\textbf{Question.} I polish trench-fill oxide down to a nitride stop. The oxide above the nitride has mean thickness $h$ and standard deviation $s_h$, with $s_h/h=2\,\%$. The local removal rate has mean $R$ and standard deviation $s_R$. For the uncleared area fraction I use
\begin{equation}
U_0(t)=\Phi\!\left(\frac{h-Rt}{\sqrt{s_h^2+s_R^2t^2}}\right),
\end{equation}
where $\Phi$ is the standard normal distribution function. This assumes that thickness and rate are independent. What changes if thick regions polish faster, or slower?

\bigskip
\textbf{Answer.} The half-clear time stays put, but the transition width and the required overpolish change.

\textbf{Where independence enters.} Let each site lose oxide at its own constant rate until it clears. Take thickness $H$ and rate $V$ to be jointly normal over the nitride area, with correlation coefficient $\rho$, $|\rho|<1$:
\begin{equation}
H=h+s_hX,\qquad V=R+s_R\left(\rho X+\sqrt{1-\rho^2}\,Y\right),
\end{equation}
where $X$ and $Y$ are independent standard normal variables. A site is uncleared while $D=H-Vt>0$. Being linear in $X$ and $Y$, $D$ is normal, with mean $h-Rt$ and variance
\begin{equation}
(s_h-\rho s_Rt)^2+(1-\rho^2)s_R^2t^2=s_h^2-2\rho s_hs_Rt+s_R^2t^2 .
\end{equation}
Independence enters here, by removing the cross term. Keeping that term and writing $\tau=Rt/h$, $a=s_h/h$, $b=s_R/R$ gives
\begin{equation}\label{eq:full}
U=\Phi\!\left(\frac{1-\tau}{\sqrt{a^2-2\rho ab\tau+b^2\tau^2}}\right).
\end{equation}
Thus $U=1/2$ at $t=h/R$ for every $\rho$.

\textbf{First correction.} Put $\sigma_0^2=a^2+b^2\tau^2$ and $z_0=(1-\tau)/\sigma_0$. To first order in $\rho$ the argument of $\Phi$ is $z_0(1+\rho ab\tau/\sigma_0^2)$, so
\begin{equation}\label{eq:first}
U-U_0=\rho\,\frac{ab\tau}{\sigma_0^2}\,\frac{z_0e^{-z_0^2/2}}{\sqrt{2\pi}}+O(\rho^2).
\end{equation}
Define the relative width $w$ by the slope $dU/d\tau=-1/(\sqrt{2\pi}\,w)$ at $\tau=1$. With $w_0=\sqrt{a^2+b^2}$,
\begin{equation}
w=\sqrt{w_0^2-2\rho ab}=w_0\left(1-\rho\,\frac{ab}{w_0^2}\right)+O(\rho^2).
\end{equation}
Positive correlation, meaning that thick regions polish faster, sharpens the transition.

To reach a target $U=\Phi(-k)$ with $k>0$ and $kb<1$, set the argument in \eqref{eq:full} to $-k$ and square. The root above $\tau=1$ is
\begin{equation}\label{eq:stop}
\tau_k=\frac{1-k^2\rho ab+k\sqrt{w^2-k^2a^2b^2(1-\rho^2)}}{1-k^2b^2}.
\end{equation}

\textbf{Size.} Combine your thickness spread with assumed model values $h=600$~nm, $R=5$~nm/s, $b=3\,\%$ and $\rho=\pm0.3$. Half the area is clear at 120 s. To first order, the width changes by $\mp13.8\,\%$ of $w_0$. At $\tau=1+w_0$, where $U_0=16.5\,\%$, the correction \eqref{eq:first} is $\mp3.3$ percentage points.

Now aim for 0.1\,\% uncleared, so that $k=3.09$. At the stop time computed for $\rho=0$, the term \eqref{eq:first} is 1.4 times $U_0$ in magnitude and would make $U$ negative for the positive $\rho$. The table therefore uses \eqref{eq:full} and \eqref{eq:stop} unexpanded. Overpolish means $(\tau_k-1)h/R$.

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho$ & $w$ (\%) & Overpolish needed (s) & $U$ at the $\rho=0$ stop time (\%)\\
\hline
$-0.3$ & 4.07 & 16.5 & 0.30\\
$0$ & 3.61 & 14.5 & 0.10\\
$+0.3$ & 3.07 & 12.3 & 0.016\\
\hline
\end{tabular}
\end{center}

In this model, ignoring the negative correlation stops the polish 2.0 s early and leaves 3.0 times the intended area covered with oxide.

The clearing curves cross at the half-clear time of 120 s and then fan out in the tail, where the stop time is decided. The plot shows \eqref{eq:full} on a logarithmic scale for $\rho=0$ and $\rho=\pm0.3$, with $a=2\,\%$ and $b=3\,\%$ held fixed. At the $\rho=0$ stop time, the curve for positive correlation has already passed the 0.1\,\% target, while the one for negative correlation needs another 2.0 s to reach it.

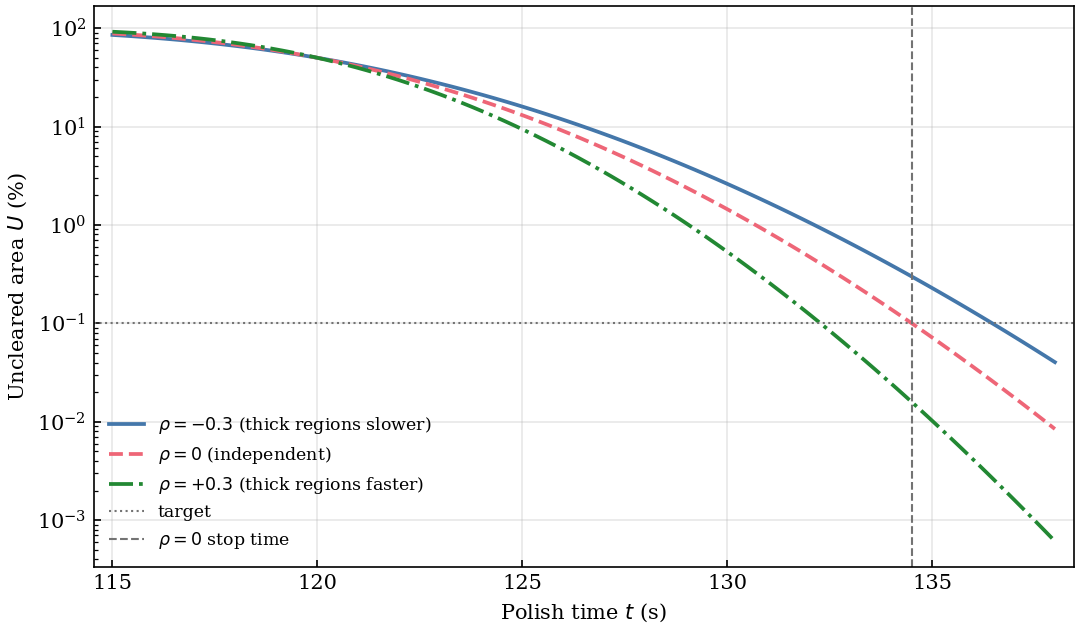

